# How long must the neck be?

Dear colleague,

For your [111] float-zone silicon crystal with a neck of diameter 2 mm, geometry gives a length of $2\sqrt2\,d$, or 5.66 mm. By then every straight dislocation lying in an inclined {111} plane has reached the side surface. Two lines in one such plane are enough to show where this length comes from, and that it cannot be shortened.

## Premises

The neck is a circular cylinder, and its growth front is flat and perpendicular to the axis. Each dislocation lies in a {111} plane and ends at the front. As the crystal grows, the dislocation continues straight in its own direction. It neither glides nor climbs, and no new dislocations form. Lengths are measured along the axis from the start of the cylinder. Silicon is cubic, so a plane normal and a direction with the same indices are parallel.

## The general statement

Let $\mathbf a$ be the unit vector along the growth axis and $\mathbf n$ the unit normal of the plane, with its sign chosen so that $\mathbf n\cdot\mathbf a\ge0$. I write $\theta$ for the angle between the axis and the *plane*, not its normal, so that $\sin\theta=\mathbf n\cdot\mathbf a$.

Take a line at angle $\psi$ to the axis. While the front advances by $z$, the end of the line moves sideways by $z\tan\psi$. Two points of a disc are at most one diameter apart, so a line still inside the neck satisfies

$$z\tan\psi\le d,\qquad\text{hence}\qquad z\le d\cot\psi .$$

It remains to find the smallest $\psi$ in the plane. For $\theta<\pi/2$, write $\mathbf a=\sin\theta\,\mathbf n+\cos\theta\,\mathbf p$, where the unit vector $\mathbf p$ lies in the plane. A line in the plane at angle $\varphi$ to $\mathbf p$ then has

$$\cos\psi=\cos\theta\cos\varphi\le\cos\theta .$$

The steepest line is therefore $\mathbf p$ itself, with $\psi=\theta$, and for $\theta>0$ the plane is cleared within

$$L=d\cot\theta .$$

## The smallest model: two lines in one plane

Choose the growth axis [111] and the plane $(11\bar1)$, for which $\sin\theta=1/3$. Allow two line directions, [112] and [101]. Both lie in the plane, since $1+1-2=0$ and $1+0-1=0$. Let each line enter at the point of the rim from which its sideways track runs along a diameter.

**Line [112].** A displacement $t\,(1,1,2)$ has the axial part $4t/\sqrt3$. Its squared sideways part is

$$6t^2-\frac{16t^2}{3}=\frac{2t^2}{3}.$$

The line leaves when the sideways part equals $d$, that is, at $t=\sqrt{3/2}\,d$. The axial length is then

$$z_{112}=\frac{4}{\sqrt3}\sqrt{\frac32}\,d=2\sqrt2\,d .$$

**Line [101].** A displacement $t\,(1,0,1)$ has the axial part $2t/\sqrt3$. Its squared sideways part is

$$2t^2-\frac{4t^2}{3}=\frac{2t^2}{3},$$

the same as before. The line leaves at the same $t$, but it has risen half as far:

$$z_{101}=\sqrt2\,d .$$

In your neck the two lengths are 5.66 mm and 2.83 mm.

**Comparison.** The general statement gives $\cot\theta=2\sqrt2$ for $\sin\theta=1/3$, so the [112] line reaches the bound: it is the steepest line $\mathbf p$. The [101] line lies at $\varphi=\pi/6$ to it. The general formula then gives

$$\cos\psi=\frac{2\sqrt2}{3}\cdot\frac{\sqrt3}{2}=\sqrt{\frac23},\qquad \cot\psi=\sqrt2,$$

in agreement with the direct solution. If you know that all your dislocations in the inclined planes run along ⟨110⟩ directions, half the neck length is enough. If their directions are unknown, the full bound is needed.

## What a neck that is too short leaves behind

Suppose many [112] lines enter with uniform density over the cross-section. At height $z$ each has moved sideways by $\sigma d$, with $\sigma=z/(2\sqrt2\,d)$. Let $y$ be the distance of a track from the centre, in units of $d$. The track has length $\sqrt{1-4y^2}$ in the same units, and the lines that entered on its last stretch of length $\sigma$ have left. For $0\le\sigma\le1$ the surviving fraction is

$$f(\sigma)=\frac4\pi\int_{-b}^{b}\left(\sqrt{1-4y^2}-\sigma\right)dy,\qquad b=\frac{\sqrt{1-\sigma^2}}{2},$$

which integrates to

$$f(\sigma)=\frac2\pi\left(\arccos\sigma-\sigma\sqrt{1-\sigma^2}\right).$$

The integrand is positive inside the limits, so $f$ reaches zero at $\sigma=1$ and not before. At half the bound, where the last [101] line has gone, 39.1 % of the [112] lines are still in the crystal.

The [112] curve is still well above zero where the [101] curve ends, and it reaches zero only at twice that height. Both curves give the surviving fraction against the height $z$ in your neck of diameter 2 mm, each for lines that enter with uniform density. For the [101] lines the same formula holds with $\sigma=z/(\sqrt2\,d)$.

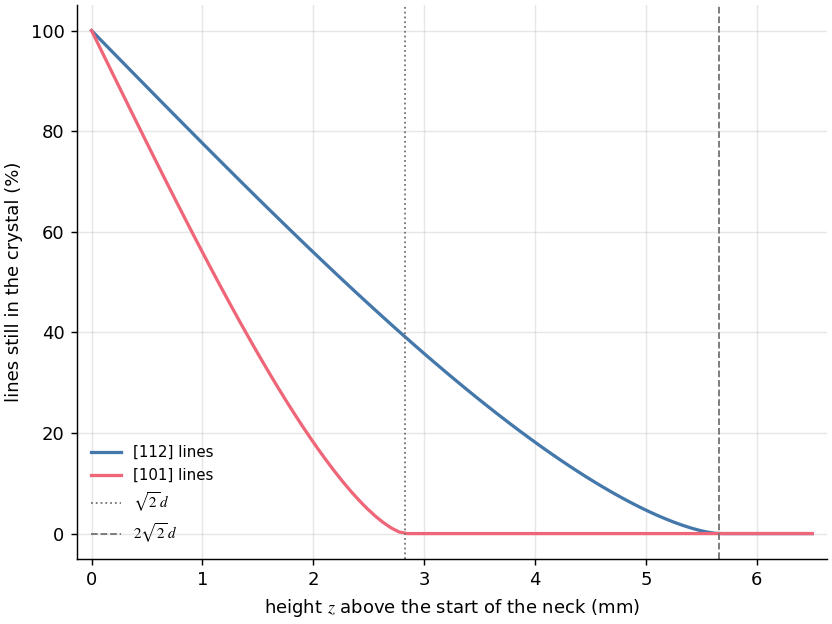

## Other growth axes

For an axis $[hkl]$ and a plane with indices $(s_1s_2s_3)$, each $s_i=\pm1$, define $m=|s_1h+s_2k+s_3l|$. Then $\sin\theta=m/\sqrt{3(h^2+k^2+l^2)}$, and for $m>0$

$$\frac Ld=\sqrt{\frac{3(h^2+k^2+l^2)}{m^2}-1}.$$

The four {111} planes give, for the same neck diameter:

| Axis | Planes | $m$ | $\theta$ (degrees) | $L/d$ | $L$ (mm) |
|---|---|---|---|---|---|
| [001] | four | 1 | 35.3 | $\sqrt2$ | 2.83 |
| [111] | three | 1 | 19.5 | $2\sqrt2$ | 5.66 |
| [111] | one | 3 | 90 | 0 | 0 |
| [110] | two | 2 | 54.7 | $1/\sqrt2$ | 1.41 |
| [110] | two | 0 | 0 | no finite bound | no finite bound |

The zero for [111] belongs to the plane parallel to the growth front, whose lines do not advance along the axis. In the last row the planes contain the axis. A dislocation along [110] in such a plane has $\psi=0$, never moves sideways, and follows the crystal however long the neck is made.

## If your seed is tilted

A tilt of the growth axis by $\delta$ changes its angle to any plane by at most $\delta$. In the worst case, with $\delta<\theta$, the axis leans towards an inclined plane and the length becomes

$$L_\delta=d\cot(\theta-\delta),\qquad \sin\theta=\frac13 .$$

For a tilt of 2° this is 6.35 mm instead of 5.66 mm. If the tilt is known only as an upper limit, put that limit into the formula: the resulting length covers every smaller tilt and every tilt direction.